\paragraph{At ``the zero of energy is arbitrary''.}
Take real, normalised orbitals with a positive definite overlap matrix $S$, and let $V$ be the potential energy of an electron. Adding a constant $c$ to $V$ adds $c\langle m|n\rangle$ to each matrix element:
\begin{equation}
H\to H+cS .
\end{equation}
If $Hv=ESv$, then $(H+cS)v=(E+c)Sv$: each level rises by $c$ and keeps its eigenvector. Since $S_{mm}=1$, the diagonal elements rise by $c$, so the reduced element
\begin{equation}
\beta_{mn}=H_{mn}-\tfrac12 S_{mn}(H_{mm}+H_{nn})
\end{equation}
is invariant.

\paragraph{At the Wolfsberg--Helmholz form.}
With $K$ fixed, the rule $H_{mn}=\tfrac12KS_{mn}(H_{mm}+H_{nn})$ for $m\ne n$ responds to the shift with $KcS_{mn}$ instead of $cS_{mn}$. Hence
\begin{equation}\label{eq:wh}
\beta_{mn}\to\beta_{mn}+(K-1)\,cS_{mn},
\end{equation}
and for $S_{mn}\ne0$ the rule is invariant only if $K=1$.

\paragraph{At ``each atom has its own shift''.}
Let $H_{mm}$ on atom $A$ rise by $c_A$ and $H_{nn}$ on atom $B$ by $c_B$. Any rule $\delta H_{mn}=S_{mn}[wc_A+(1-w)c_B]$ treats a uniform shift correctly, and it changes $\beta_{mn}$ by $(w-\tfrac12)S_{mn}(c_A-c_B)$. We adopt the weight that leaves $\beta_{mn}$ unchanged:
\begin{equation}
\delta H_{mn}=\tfrac12S_{mn}(c_A+c_B).
\end{equation}

\paragraph{At ``Madelung shifts in MgO''.}
Our model has one Mg orbital ($A$) and one O orbital ($B$) on neighbouring sites of a rock-salt lattice, at an assumed distance $d=2.1$~\AA. Mg sites carry point charges $+qe$ and O sites $-qe$. The orbitals are frozen, so their overlap $s$ does not depend on $q$; with the weight $w=\tfrac12$ adopted above, neither does their reduced element $\beta$. Each diagonal element shifts by the electron's potential energy at its site due to all other charges, plus a uniform offset $c$:
\begin{equation}
c_A=c+M,\qquad c_B=c-M,\qquad M=\frac{\alpha qe^2}{4\pi\varepsilon_0d}.
\end{equation}
Benson's series over positive odd $k,l$ gives the Madelung constant, $\alpha=12\pi\sum_{k,l}\mathrm{sech}^2\bigl(\tfrac{\pi}{2}\sqrt{k^2+l^2}\bigr)=1.7476$.

Write $H_{AA}=\bar\epsilon+\Delta$ and $H_{BB}=\bar\epsilon-\Delta$. Then $\Delta=\Delta_0+M$, with $\Delta_0$ the value at $q=0$, while $c$ enters through $\bar\epsilon$. For $x=E-\bar\epsilon$ the condition $\det(H-ES)=0$ reads
\begin{equation}
(1-s^2)x^2+2\beta sx-\Delta^2-\beta^2=0 .
\end{equation}
With $a=1/(1-s^2)$, the midpoint $\mu=(E_++E_-)/2$ and the gap $G=E_+-E_-$ of the two levels obey
\begin{equation}\label{eq:par}
\mu=\bar\epsilon-a\beta s,\qquad y\equiv\frac{G^2}{4}=a(\Delta_0+M)^2+a^2\beta^2 .
\end{equation}

\paragraph{At ``the parameters are fitted to levels''.}
The following levels, made for this exercise, stand for three calculations $j=0,1,2$, each with its own unknown energy zero. Each level has an independent standard error $\sigma=0.01$~eV. We seek $s$, $\beta$, $\Delta_0$ and the three $\bar\epsilon_j$.
\begin{center}
\begin{tabular}{cccc}
$j$ & $q$ & $E_-$ (eV) & $E_+$ (eV)\\ \hline
0 & $0$ & $-13.85$ & $-5.50$\\
1 & $1/2$ & $-15.99$ & $3.64$\\
2 & $1$ & $-29.12$ & $2.77$
\end{tabular}
\end{center}
The unknown zeros absorb the midpoints, so the invariant parameters must come from the gaps. Here $M_j=jh$ with $h=5.992$~eV, and the parabola in \eqref{eq:par} through the three points has
\begin{equation}
a=\frac{y_0-2y_1+y_2}{2h^2},\qquad \Delta_0=\frac{-3y_0+4y_1-y_2}{4ah}.
\end{equation}
The gaps fix $s^2$ and $\beta^2$ but neither sign. We choose the orbital phases so that $s>0$ and take $\beta<0$ as a premise:
\begin{equation}
s=\sqrt{1-1/a},\qquad \beta=-\frac1a\sqrt{y_0-a\Delta_0^2}.
\end{equation}
This requires $a>1$ and $y_0>a\Delta_0^2$; the data satisfy both, with $a=1.100$.

\paragraph{At ``within the error of the data''.}
We work to first order and hold $d$ fixed. The sum and difference of two levels with equal, independent errors are uncorrelated. Thus the $y_j$ and $\mu_j$ are all uncorrelated, with standard errors $G_j\sigma/\sqrt2$ and $\sigma/\sqrt2$.

Lagrange interpolation gives $\delta y(M)=\sum_jL_j\,\delta y_j$, where, with $t=M/h$,
\begin{equation}
L_0=\tfrac12(t-1)(t-2),\qquad L_1=t(2-t),\qquad L_2=\tfrac12t(t-1).
\end{equation}
Varying \eqref{eq:par} gives the same function as
\begin{equation}
\delta y(M)=(\Delta_0+M)^2\delta a+2a(\Delta_0+M)\,\delta\Delta_0+\delta(a^2\beta^2).
\end{equation}
Compare curvature, slope and value at $M=-\Delta_0$, with primes denoting $d/dM$ at that point:
\begin{equation}
\delta a=\tfrac12\sum_jL_j''\,\delta y_j,\qquad
\delta\Delta_0=\frac{1}{2a}\sum_jL_j'\,\delta y_j,
\end{equation}
\begin{equation}
\frac{\delta\beta}{\beta}=\frac{\sum_jL_j\,\delta y_j}{2a^2\beta^2}-\frac{\delta a}{a},\qquad
\delta s=\frac{\delta a}{2a^2s}.
\end{equation}
Collecting the coefficient of each $\delta y_j$ and then adding in quadrature yields the model's parameters:
\begin{equation}
\begin{aligned}
s&=0.302\pm0.007,\\
\beta&=(-2.506\pm0.026)\ \mathrm{eV},\\
\Delta_0&=(2.988\pm0.037)\ \mathrm{eV}.
\end{aligned}
\end{equation}
The overlap has the largest relative error of the three. It also depends on the assumed distance: at fixed data $a\propto h^{-2}\propto d^2$, so $\delta s=\delta d/(asd)$. A change of $d$ by 1\,\% moves $s$ by 0.030, more than the error from the levels.

\paragraph{At ``$K$ is a constant''.}
Each recovered matrix can be put in Wolfsberg--Helmholz form, with
\begin{equation}
\bar\epsilon_j=\mu_j+a\beta s,\qquad K_j=1+\frac{\beta}{s\bar\epsilon_j}.
\end{equation}
The errors follow from
\begin{equation}
\delta\bar\epsilon_j=\delta\mu_j+a\beta s\Bigl(\frac{\delta a}{a}+\frac{\delta\beta}{\beta}+\frac{\delta s}{s}\Bigr),\qquad
\frac{\delta K_j}{K_j-1}=\frac{\delta\beta}{\beta}-\frac{\delta s}{s}-\frac{\delta\bar\epsilon_j}{\bar\epsilon_j}.
\end{equation}
For $\bar\epsilon_j=-10.51$, $-7.01$ and $-14.01$~eV we obtain $K_0=1.790\pm0.014$, $K_1=2.184\pm0.023$ and $K_2=1.592\pm0.010$. Any two differ by more than the sum of their errors, although all three describe the same $s$ and $\beta$.

Finally, refer calculation 0 to the zero of calculation 1, a shift $c=\mu_1-\mu_0=3.50$~eV, while keeping $K_0$. By \eqref{eq:wh}, $\beta$ becomes $-1.67$~eV, and by \eqref{eq:par} the gap falls from 8.35 to 7.27~eV with no change in the physical system. A fitted $K\ne1$ therefore has to be stated together with its energy zero, whereas $s$, $\beta$ and $\Delta_0$ hold for every zero.

Moving the energy zero of calculation 0 while keeping $K_0=1.790$ changes its gap as the figure shows for a range of shifts $c$, with $s$ and $\Delta_0$ fixed at their fitted values. The exact rule $H\to H+cS$ leaves the gap at 8.35~eV, and the Wolfsberg--Helmholz form matches it at the zero where $K_0$ was fitted. For positive $c$ that form gives 7.27~eV at the zero of calculation 1 and reaches a minimum of $2\sqrt{a}\,\Delta_0=6.27$~eV at $c=-\bar\epsilon_0=10.51$~eV, where the shift alone has made $\beta$ vanish.

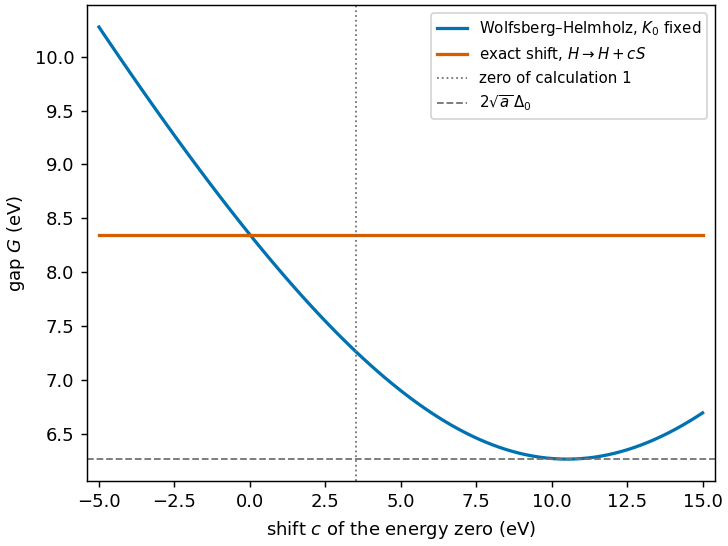

